\section*{How does the spin-rotation kernel of an unrestricted determinant give its singlet weight?}

\textbf{Question.} I have an unrestricted Hartree--Fock determinant $\Phi$ whose spin-up and spin-down orbitals differ, and I want to project out its singlet component. For that I need the kernel $\langle\Phi|e^{-i\beta S_y}|\Phi\rangle$, which is an $N\times N$ determinant at every angle. Can it be written in closed form in terms of the overlaps of corresponding orbitals? How does the singlet weight follow from it, and what is the norm of the projected alternant-orbital function when all pairs have the same overlap? I would like to see every step, with numbers for a four-electron model of butadiene in which the two pair overlaps differ.

\bigskip
\textbf{Answer.} In corresponding orbitals the kernel splits into one factor for each electron pair and one for each unpaired electron. A pair factor is linear in $\sin^2(\beta/2)$, so every spin weight becomes the integral of a polynomial.

\subsection*{Premises and conventions}

Spin is measured in units of $\hbar$. The spin functions are written $\uparrow$ and $\downarrow$, and $\beta$ denotes the rotation angle, $0\le\beta\le\pi$.

The state $\Phi$ is a normalized Slater determinant of $N=N_\uparrow+N_\downarrow$ spin orbitals, $A_i\!\uparrow$ with $i=1,\dots,N_\uparrow$ and $B_j\!\downarrow$ with $j=1,\dots,N_\downarrow$. It is therefore collinear: every spin orbital has a definite spin component along the same axis. The spatial orbitals may be complex. The $A_i$ are orthonormal among themselves, the $B_j$ are orthonormal among themselves, and no relation between the two sets is assumed. Orient the axis so that $N_\uparrow\ge N_\downarrow$, and define
\begin{equation}
n=N_\downarrow,\qquad M=\tfrac12\,(N_\uparrow-N_\downarrow),\qquad
K(\beta)=\langle\Phi|e^{-i\beta S_y}|\Phi\rangle .
\end{equation}
Then $S_z\Phi=M\Phi$. No energy minimum is assumed, so the results hold for ground-state and excited-state mean-field solutions of this form alike.

\subsection*{1. Corresponding orbitals}

Collect the overlaps between the two sets in the $N_\uparrow\times n$ matrix $O_{ij}=\langle A_i|B_j\rangle$. By the singular value decomposition there are unitary matrices $U$ and $V$ such that $U^\dagger OV$ has real, non-negative entries $d_1,\dots,d_n$ on its diagonal and zeros elsewhere. Define
\begin{equation}
a_i=\sum_{j=1}^{N_\uparrow}A_jU_{ji},\qquad b_k=\sum_{l=1}^{n}B_lV_{lk}.
\end{equation}
Each new set is orthonormal, because $U$ and $V$ are unitary, and the overlaps between the sets are
\begin{equation}\label{eq:pair}
\langle a_i|b_k\rangle=(U^\dagger OV)_{ik}=d_k\,\delta_{ik}.
\end{equation}
These are the corresponding orbitals. For $k\le n$ the orbital $a_k$ is paired with $b_k$ and is orthogonal to every other $b_l$. The remaining $2M$ orbitals $a_{n+1},\dots,a_{N_\uparrow}$ are orthogonal to all the $b_l$.

A determinant is linear and antisymmetric in its orbitals, so the transformation multiplies $\Phi$ by $\det U\,\det V$. This number has modulus one and cancels between bra and ket in $K$. We may therefore take $\Phi$ to be built from the $a_i$ and $b_k$.

The squares $d_k^2$ are the eigenvalues of $O^\dagger O$. Since $d_k$ is the overlap of two normalized functions, the Cauchy--Schwarz inequality gives $d_k\le1$, with equality when $a_k=b_k$. Introduce the abbreviation
\begin{equation}
u_k=1-d_k^2,\qquad 0\le u_k\le1 .
\end{equation}
A doubly occupied orbital has $u_k=0$, and a pair of orthogonal orbitals has $u_k=1$.

\subsection*{2. The kernel as a determinant}

The operator $S_y$ is a sum of commuting one-electron terms $\sigma_y/2$. Its exponential is thus a product of identical one-electron rotations, and this product commutes with permutations of the electrons. It turns $\Phi$ into the determinant of the rotated spin orbitals.

Write $c=\cos(\beta/2)$ and $s=\sin(\beta/2)$. Because $\sigma_y^2=1$, the even and odd terms of the exponential series sum separately. In the basis $(\uparrow,\downarrow)$,
\begin{equation}
\sigma_y=\begin{pmatrix}0&-i\\ i&0\end{pmatrix},\qquad
e^{-i\beta\sigma_y/2}=c-is\,\sigma_y=\begin{pmatrix}c&-s\\ s&c\end{pmatrix}.
\end{equation}
The rotation leaves the spatial functions unchanged and acts on the spin functions as
\begin{equation}\label{eq:rot}
\uparrow\;\mapsto\;c\uparrow+\,s\downarrow,\qquad
\downarrow\;\mapsto\;-s\uparrow+\,c\downarrow .
\end{equation}

Next we need the overlap of two determinants, $\Phi$ and $\Phi'$, with spin orbitals $\chi_i$ and $\chi'_i$. Each is $\sqrt{N!}$ times the antisymmetrizer acting on an orbital product. The antisymmetrizer is Hermitian and idempotent, so it can be moved from the bra to the ket and used once. Its factor $1/N!$ cancels the two normalization factors, leaving a sum over permutations $\tau$:
\begin{equation}\label{eq:det}
\langle\Phi|\Phi'\rangle
=\sum_\tau \operatorname{sgn}(\tau)\prod_{i=1}^N\langle\chi_i|\chi'_{\tau(i)}\rangle
=\det\bigl[\langle\chi_i|\chi'_j\rangle\bigr].
\end{equation}
With $\chi'_j=e^{-i\beta\sigma_y/2}\chi_j$ this is $K(\beta)$.

\subsection*{3. Factorization}

Order the spin orbitals as $a_1\!\uparrow,\,b_1\!\downarrow,\,a_2\!\uparrow,\,b_2\!\downarrow,\dots$, with the $2M$ unpaired ones last. The sign of this reordering appears in both bra and ket and cancels.

Each matrix element in Eq.~\eqref{eq:det} is a spatial overlap times a spin matrix element. By Eq.~\eqref{eq:pair} and the orthonormality within each set, the spatial overlap vanishes between different pairs, between a pair and an unpaired orbital, and between different unpaired orbitals. The matrix is therefore block diagonal.

Within pair $k$, Eq.~\eqref{eq:rot} gives $c$ for both diagonal elements. The element between $a_k\!\uparrow$ and the rotated $b_k\!\downarrow$ is $-sd_k$, and that between $b_k\!\downarrow$ and the rotated $a_k\!\uparrow$ is $+sd_k$. The block contributes
\begin{equation}
\det\begin{pmatrix}c&-sd_k\\ sd_k&c\end{pmatrix}
=c^2+s^2d_k^2=1-(1-d_k^2)\,s^2 .
\end{equation}
Each unpaired orbital forms a $1\times1$ block equal to $c$. The determinant of a block-diagonal matrix is the product of the determinants of its blocks, so
\begin{equation}\label{eq:kernel}
\boxed{\;K(\beta)=\cos^{2M}\!\frac\beta2\;\prod_{k=1}^{n}\Bigl[1-(1-d_k^2)\sin^2\frac\beta2\Bigr]\;}
\end{equation}
A doubly occupied orbital contributes the factor one and drops out.

The kernel also fixes the mean value of $S^2$. Expanding its definition and Eq.~\eqref{eq:kernel} to second order in $\beta$ and comparing coefficients gives $\langle S_y\rangle=0$ and
\begin{equation}
\tfrac12\langle S_y^2\rangle=\tfrac14\Bigl(M+\sum_k u_k\Bigr).
\end{equation}
A quarter turn about $z$ changes $\Phi$ by a phase and carries $S_y^2$ into $S_x^2$, so these two operators have equal expectation values. Hence
\begin{equation}\label{eq:s2}
\langle S^2\rangle=M^2+2\langle S_y^2\rangle=M(M+1)+\sum_{k=1}^n u_k .
\end{equation}

\subsection*{4. From the kernel to the spin weights}

Let $Q_S$ be the orthogonal projector onto total spin $S$. It commutes with $S_z$, so $\Phi=\sum_S Q_S\Phi$ is a sum of mutually orthogonal components with the same $M$ and with $S=M,M+1,\dots,N/2$. Since $Q_S$ is Hermitian and idempotent, the weight of spin $S$ is the squared norm of the projected function:
\begin{equation}
w_S=\langle\Phi|Q_S|\Phi\rangle=\|Q_S\Phi\|^2,\qquad \sum_S w_S=1 .
\end{equation}

A spin rotation commutes with $S^2$ and therefore has no matrix elements between components of different $S$. Each nonzero component is the member $|S,M\rangle$ of a spin multiplet. In such a state, once normalized, the expectation value of $e^{-i\beta S_y}$ is Wigner's reduced rotation function, written here as $D^S_{MM}(\beta)$ to keep it apart from the overlaps $d_k$. Consequently
\begin{equation}\label{eq:expand}
K(\beta)=\sum_S w_S\,D^S_{MM}(\beta).
\end{equation}
For fixed $M$ these functions are real and obey the orthogonality relation
\begin{equation}
\int_0^\pi D^S_{MM}(\beta)\,D^{S'}_{MM}(\beta)\sin\beta\,d\beta=\frac{2\,\delta_{SS'}}{2S+1}.
\end{equation}
Multiplying Eq.~\eqref{eq:expand} by one of them and by $\sin\beta$, and integrating, isolates one weight:
\begin{equation}\label{eq:weight}
w_S=\frac{2S+1}{2}\int_0^\pi D^S_{MM}(\beta)\,K(\beta)\sin\beta\,d\beta .
\end{equation}

Now substitute
\begin{equation}
x=\sin^2\frac\beta2,\qquad dx=\tfrac12\sin\beta\,d\beta,\qquad \cos\beta=1-2x,
\end{equation}
so that $x$ runs from $0$ to $1$ and $c^2=1-x$. For the lowest spin present, $S=M$, the rotation function is $D^M_{MM}=c^{2M}$. This follows from Eq.~\eqref{eq:kernel} with $n=0$, because $2M$ parallel spins form a pure state with $S=M$. Thus
\begin{equation}
w_M=(2M+1)\int_0^1(1-x)^{2M}\prod_{k=1}^n(1-u_kx)\,dx .
\end{equation}
A determinant with $M>0$ has no singlet component, since $S\ge M$. From here on take $M=0$, so that $N=2n$. Then $D^S_{00}(\beta)$ is the Legendre polynomial $P_S(\cos\beta)$, and Eq.~\eqref{eq:weight} becomes
\begin{equation}\label{eq:legendre}
w_S=(2S+1)\int_0^1P_S(1-2x)\prod_{k=1}^n(1-u_kx)\,dx .
\end{equation}
With $P_0=1$ the singlet weight is
\begin{equation}\label{eq:singlet}
\boxed{\;w_0=\int_0^1\prod_{k=1}^n\bigl[1-(1-d_k^2)\,x\bigr]\,dx\qquad(M=0)\;}
\end{equation}

Every factor in the integrand lies between $1-x$ and $1$. Integrating these bounds gives
\begin{equation}\label{eq:bounds}
\frac1{n+1}\le w_0\le1 .
\end{equation}
The singlet component of a collinear determinant with $M=0$ therefore cannot vanish, and the normalized singlet is $\Psi_0=Q_0\Phi/\sqrt{w_0}$.

Equation~\eqref{eq:legendre} covers excited determinants as well. Promote one electron of a closed shell, without changing its spin, into an orbital orthogonal to all occupied ones. One overlap is then zero and the others are one, the product reduces to $1-x$, and $w_0=w_1=1/2$.

\subsection*{5. Alternant orbitals and their norm}

Consider $2n$ orthonormal site orbitals divided into two classes of $n$ sites each. Let $h$ be a real symmetric one-electron Hamiltonian with no zero eigenvalue, whose matrix elements within each class, the diagonal ones included, vanish. Let $\Gamma$ be the operator that multiplies one class by $+1$ and the other by $-1$. Then $\Gamma^2=1$ and $\Gamma h\Gamma=-h$.

It follows that each bonding orbital $\varphi_k$, of energy $-\epsilon_k<0$, has an antibonding partner $\bar\varphi_k=\Gamma\varphi_k$ of energy $+\epsilon_k$. Choose the $n$ bonding orbitals orthonormal. Their partners are orthonormal because $\Gamma$ is unitary, and they are orthogonal to the bonding orbitals because the eigenvalues differ in sign. The alternant orbitals are defined by
\begin{equation}\label{eq:amo}
\begin{aligned}
a_k&=\cos\theta_k\,\varphi_k+\sin\theta_k\,\bar\varphi_k,\\
b_k&=\cos\theta_k\,\varphi_k-\sin\theta_k\,\bar\varphi_k,
\end{aligned}
\qquad 0\le\theta_k\le\frac\pi4 .
\end{equation}
Orbitals with different $k$ are orthogonal, so these are already corresponding orbitals, with
\begin{equation}
d_k=\cos^2\theta_k-\sin^2\theta_k=\cos2\theta_k .
\end{equation}

Give all pairs the same mixing angle, so that every $d_k$ equals one value $\lambda$. For $\lambda<1$ substitute $y=1-(1-\lambda^2)x$ in Eq.~\eqref{eq:singlet}. Then $dx=-dy/(1-\lambda^2)$, and $y$ runs from $1$ down to $\lambda^2$:
\begin{equation}\label{eq:norm}
\boxed{\;w_0=\frac1{1-\lambda^2}\int_{\lambda^2}^1y^n\,dy
=\frac{1-\lambda^{2n+2}}{(n+1)(1-\lambda^2)}\;}
\end{equation}
This is the squared norm of the singlet-projected alternant-orbital function. By the finite geometric series it can also be written
\begin{equation}
w_0=\frac{1+\lambda^2+\dots+\lambda^{2n}}{n+1},
\end{equation}
a form that includes $\lambda=1$. The closed shell, $\lambda=1$, reaches the upper bound in Eq.~\eqref{eq:bounds}, and orthogonal partners, $\lambda=0$, reach the lower one. At fixed $\lambda<1$ and growing $n$, the product $(n+1)w_0$ tends to $1/(1-\lambda^2)$. The singlet weight thus falls as $1/n$, while $\langle S^2\rangle=n(1-\lambda^2)$ grows linearly.

For unequal overlaps, Eq.~\eqref{eq:norm} supplies a bound. Choose $\lambda^2$ as the mean of the $d_k^2$, which leaves $\langle S^2\rangle$ unchanged by Eq.~\eqref{eq:s2}. The factors $1-u_kx$ are non-negative, so the inequality of arithmetic and geometric means gives
\begin{equation}
\prod_{k=1}^n(1-u_kx)\le\bigl[1-(1-\lambda^2)x\bigr]^n .
\end{equation}
Integration shows that, at given $n$ and $\langle S^2\rangle$, equal overlaps yield the largest singlet weight.

\subsection*{6. Two pairs}

For $n=2$ the kernel is $1-(u_1+u_2)x+u_1u_2x^2$. Insert it into Eq.~\eqref{eq:legendre} with $P_1(1-2x)=1-2x$ and $P_2(1-2x)=1-6x+6x^2$. The integrals of $1$, $x$ and $x^2$ over the unit interval are $1,\frac12,\frac13$ with the weight $P_0$; they are $0,-\frac16,-\frac16$ with $P_1$, and $0,0,\frac1{30}$ with $P_2$. Hence
\begin{equation}\label{eq:two}
\begin{aligned}
w_0&=1-\tfrac12(u_1+u_2)+\tfrac13u_1u_2,\\
w_1&=\tfrac12(u_1+u_2)-\tfrac12u_1u_2,\\
w_2&=\tfrac16u_1u_2 .
\end{aligned}
\end{equation}
The weights sum to one, and $2w_1+6w_2=u_1+u_2$ reproduces Eq.~\eqref{eq:s2}. Replacing both $u_k$ by their mean leaves the linear term of $w_0$ unchanged, so the equal-overlap value $w_0^{\mathrm{eq}}$ exceeds $w_0$ by
\begin{equation}\label{eq:excess}
w_0^{\mathrm{eq}}-w_0=\frac13\Bigl[\frac{(u_1+u_2)^2}{4}-u_1u_2\Bigr]=\frac{(u_1-u_2)^2}{12}.
\end{equation}

\subsection*{7. Numerical illustration: a butadiene model}

Model the $\pi$ system of butadiene as four electrons on a chain of four orthonormal sites. The hopping element is $-t_1$ on the two outer bonds and $-t_2$ on the central bond, with assumed values $t_1=2.5$~eV and $t_2=2.0$~eV. Represent the spin-dependent mean field by a staggered potential of assumed strength $\Delta=1.5$~eV:
\begin{equation}
h_\uparrow=h-\Delta\Gamma,\qquad h_\downarrow=h+\Delta\Gamma,\qquad
\Gamma=\operatorname{diag}(1,-1,1,-1).
\end{equation}
All numbers below belong to this model.

For orbitals that are even or odd under reversal of the chain, $h$ reduces to a $2\times2$ matrix with diagonal elements $0$ and $\mp t_2$ and off-diagonal element $-t_1$. The negative eigenvalue of each matrix is a bonding energy $-\epsilon_k$, with
\begin{equation}
\epsilon_{1,2}=\tfrac12\Bigl(\sqrt{t_2^2+4t_1^2}\pm t_2\Bigr).
\end{equation}
This gives $\epsilon_1=3.693$~eV and $\epsilon_2=1.693$~eV.

Since $\Gamma$ exchanges $\varphi_k$ and $\bar\varphi_k$, the mean-field Hamiltonians split into blocks in the bases $(\varphi_k,\bar\varphi_k)$:
\begin{equation}
h_{\uparrow,\downarrow}^{(k)}=\begin{pmatrix}-\epsilon_k&\mp\Delta\\ \mp\Delta&\epsilon_k\end{pmatrix}.
\end{equation}
Each block has eigenvalues $\pm\sqrt{\epsilon_k^2+\Delta^2}$. Its lower eigenvector is the orbital $a_k$ or $b_k$ of Eq.~\eqref{eq:amo} with $\tan2\theta_k=\Delta/\epsilon_k$. Occupying the two negative levels of each spin produces a determinant with $M=0$ and pair overlaps
\begin{equation}
d_k=\frac{\epsilon_k}{\sqrt{\epsilon_k^2+\Delta^2}},\qquad
d_1=0.9265,\qquad d_2=0.7484.
\end{equation}
Thus $u_1=0.1416$ and $u_2=0.4399$, and the kernel is
\begin{equation}
K(\beta)=1-0.5815\,\sin^2\frac\beta2+0.0623\,\sin^4\frac\beta2 .
\end{equation}
Equation~\eqref{eq:s2} gives $\langle S^2\rangle=0.5815$, and Eq.~\eqref{eq:two} gives the singlet, triplet and quintet weights
\begin{equation}
w_0=0.7300,\qquad w_1=0.2596,\qquad w_2=0.0104.
\end{equation}

The common overlap with the same $\langle S^2\rangle$ is $\lambda=\sqrt{(d_1^2+d_2^2)/2}=0.8422$. With it and $n=2$, Eq.~\eqref{eq:norm} gives $w_0^{\mathrm{eq}}=0.7374$, which is larger than $w_0$ by $0.0074$, as Eq.~\eqref{eq:excess} requires. With its two distinct overlaps the model determinant is 73.0\,\% singlet, and its normalized singlet projection is $\Psi_0=1.170\,Q_0\Phi$.

The plot below shows the three spin weights as functions of $\Delta$, with $t_1=2.5$~eV and $t_2=2.0$~eV held fixed and the value $\Delta=1.5$~eV used above marked. The closed shell at $\Delta=0$ is a pure singlet; as $\Delta$ grows and the pair overlaps shrink, the triplet weight rises first and the quintet weight later, while $w_0$ falls toward its lower bound of $1/3$. The equal-overlap value $w_0^{\mathrm{eq}}$ at the same $\langle S^2\rangle$ lies only slightly above $w_0$ for all $\Delta>0$, so in this model $\langle S^2\rangle$ alone nearly fixes the singlet weight.

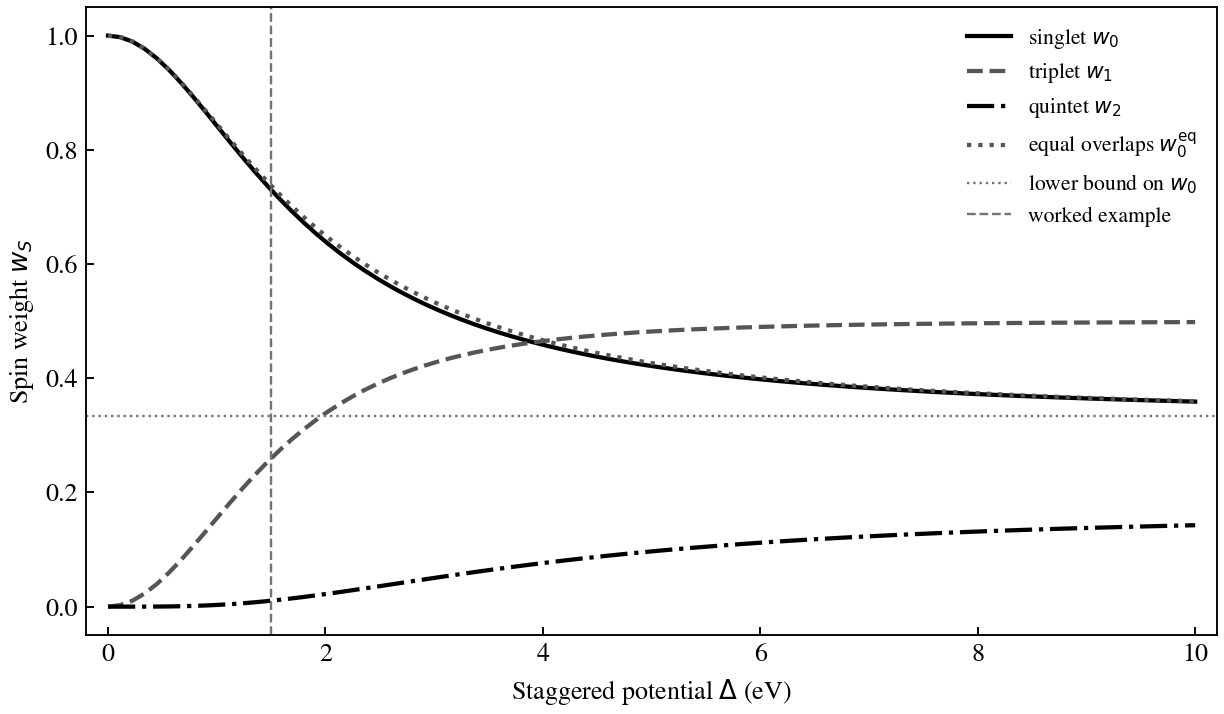

